PROBLEM

Two donors share one electron in a model semiconductor, the solid-state analogue of H2+. I want an interval that must contain the electron's lowest energy E₀, obtained from the local energy of a Guillemin-Zener function.

Data and conventions:
- Donor separation: R = 6 nm.
- Effective mass, assumed isotropic: m = 0.2 mₑ.
- Relative permittivity, assumed: εr = 12.
- The donors are fixed point charges +e. Energies of the electron count from the conduction-band edge, and the donor-donor repulsion is left out of E₀ until part (d).

With rₐ and r_b the distances to the donors,

H = −(ħ²/2m)∇² − (e²/4πε₀εr)(1/rₐ + 1/r_b).

The trial function is φ = exp(−αξ) cosh(βη), with ξ = (rₐ + r_b)/R ≥ 1, η = (rₐ − r_b)/R between −1 and 1, and α, β > 0.

(a) Show that inf(Hφ/φ) ≤ E₀ ≤ sup(Hφ/φ).
(b) Find the local energy Hφ/φ, and the α that keeps it finite at the donors.
(c) Choose β separately for each bound and evaluate both in meV.
(d) How much energy can the pair gain over a neutral donor and an ionised donor far apart?

SOLUTION

(a) Both bounds from one identity

I write E_L = Hφ/φ. Take a real, smooth ψ that vanishes outside a bounded region, and set ψ = φf. This is allowed because φ > 0. The product rule gives

|∇(φf)|² = φ²|∇f|² + ∇φ·∇(φf²).

I integrate the last term by parts. Small spheres around the donors contribute no surface term in the limit of zero radius, because ∇φ stays bounded while their area vanishes. Hence

⟨ψ|H|ψ⟩ = (ħ²/2m)∫φ²|∇f|² dV + ∫ψ²E_L dV.

The first term is not negative, so ⟨ψ|H|ψ⟩ ≥ inf(E_L) ∫ψ² dV. E₀ is the infimum of ⟨ψ|H|ψ⟩/∫ψ² dV over such ψ, and therefore E₀ ≥ inf E_L.

For the other side I set f = 1. Since α > 0, φ decays exponentially, so it is an admissible trial function and the surface term at infinity vanishes. The variational principle gives

E₀ ≤ ∫φ²E_L dV / ∫φ² dV ≤ sup E_L.

(b) The local energy

For a function of ξ and η alone,

∇² = [4/(R²(ξ² − η²))] [∂ξ(ξ² − 1)∂ξ + ∂η(1 − η²)∂η],

and 1/rₐ + 1/r_b = 4ξ/[R(ξ² − η²)].

I define an energy K, an effective Bohr radius a and a pure number D:

K = 2ħ²/(mR²), a = 4πε₀εrħ²/(me²), D = R/a.

Carrying out the derivatives gives E_L = −K N/(ξ² − η²), with

N = α²(ξ² − 1) + 2(D − α)ξ + β²(1 − η²) − 2βη tanh(βη).

At a donor ξ = 1 and η = ±1, so the denominator vanishes. N must vanish there too, which requires

α = D − κ, κ = β tanh β.

With this α I can regroup N:

N = (ξ² − 1)A(ξ) + (1 − η²)B(η),
A(ξ) = α² + 2κ/(ξ + 1),
B(η) = β² + 2[κ − βη tanh(βη)]/(1 − η²).

Because ξ² − η² = (ξ² − 1) + (1 − η²), the ratio −E_L/K is a weighted mean of A and B with non-negative weights. The two-dimensional search reduces to the ranges of two functions of one variable.

A falls from α² + κ at ξ = 1 towards α² as ξ → ∞.

For B, I put y = βη and use y² as the variable:

d(y tanh y)/d(y²) = ½[(tanh y)/y + sech² y].

Both terms fall as y > 0 grows, so y tanh y is concave in y². The fraction in B is proportional to the slope of a chord of this concave function, from η² to 1. B therefore falls as η² grows, from β² + 2κ at η = 0 to the limit β² + κ + β² sech² β = 2β² + κ − κ² at |η| = 1.

The bounds are

E₀ ≥ −K max(α² + κ, β² + 2κ),
E₀ ≤ −K min(α², 2β² + κ − κ²).

(c) Numbers

The scales are a = 3.18 nm, D = 1.890 and K = 21.17 meV.

Lower bound. I want the larger of the two entries to be as small as possible. The entry β² + 2κ grows with β. The entry α² + κ = (D − κ)² + κ has the derivative 1 − 2α with respect to κ, so it falls with β while α > 1/2. The best choice is where they cross:

(D − κ)² = β² + κ.

The root is β = 0.9164, with κ = 0.6636 and α = 1.226. This α exceeds 1/2, and a smaller β makes it larger still, so the argument holds. Then

E₀ ≥ −K(β² + 2κ) = −(21.17 meV)(2.167) = −45.87 meV.

This is the local energy at the midpoint between the donors, where ξ = 1 and η = 0.

Upper bound. Now I want the smaller entry to be as large as possible. For α > 0, α² falls with β. The other entry, written β² + κ + β² sech² β, grows: the one negative term in its derivative is −2β² sech² β tanh β, and its magnitude is below 2β because β < cosh² β. Again I take the crossing:

(D − κ)² = 2β² + κ − κ².

It lies at β = 0.8514, with α = 1.301, so

E₀ ≤ −Kα² = −(21.17 meV)(1.692) = −35.81 meV.

Rounded to a tenth of a meV, the interval is

-45.9 meV ≤ E₀ ≤ -35.8 meV.

Lifting the electron to the band edge with the donors held fixed thus costs between 35.8 and 45.9 meV in this model.

The lower bound peaks at β = 0.916, while the upper bound has its minimum at β = 0.851, each at a kink where its two entries cross. The figure shows both bounds against β, with α = D − κ throughout and R = 6 nm, m = 0.2 mₑ and εr = 12 held fixed. The horizontal lines through the two kinks enclose the interval for E₀.

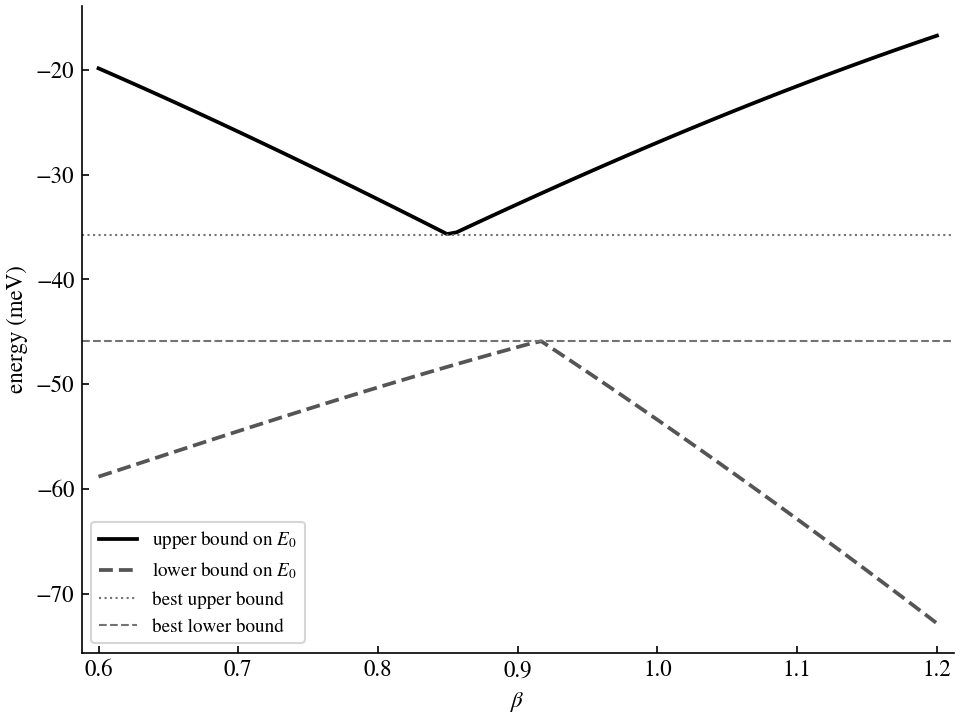

(d) Energy gain of the pair

For a single donor I use φ = exp(−r/a). Its local energy is the constant −ħ²/(2ma²), so the two bounds coincide and give the ground-state energy

E₁ = −ħ²/(2ma²) = −18.9 meV.

The donor-donor repulsion is W = e²/(4πε₀εrR) = 20.0 meV. The gain over the separated donors is G = E₁ − (E₀ + W). Inserting the two bounds on E₀ gives

-3.1 meV ≤ G ≤ 7.0 meV.

The pair can gain at most 7.0 meV at this separation. The interval includes zero, so these two bounds alone do not decide whether the pair is bound relative to the separated donors.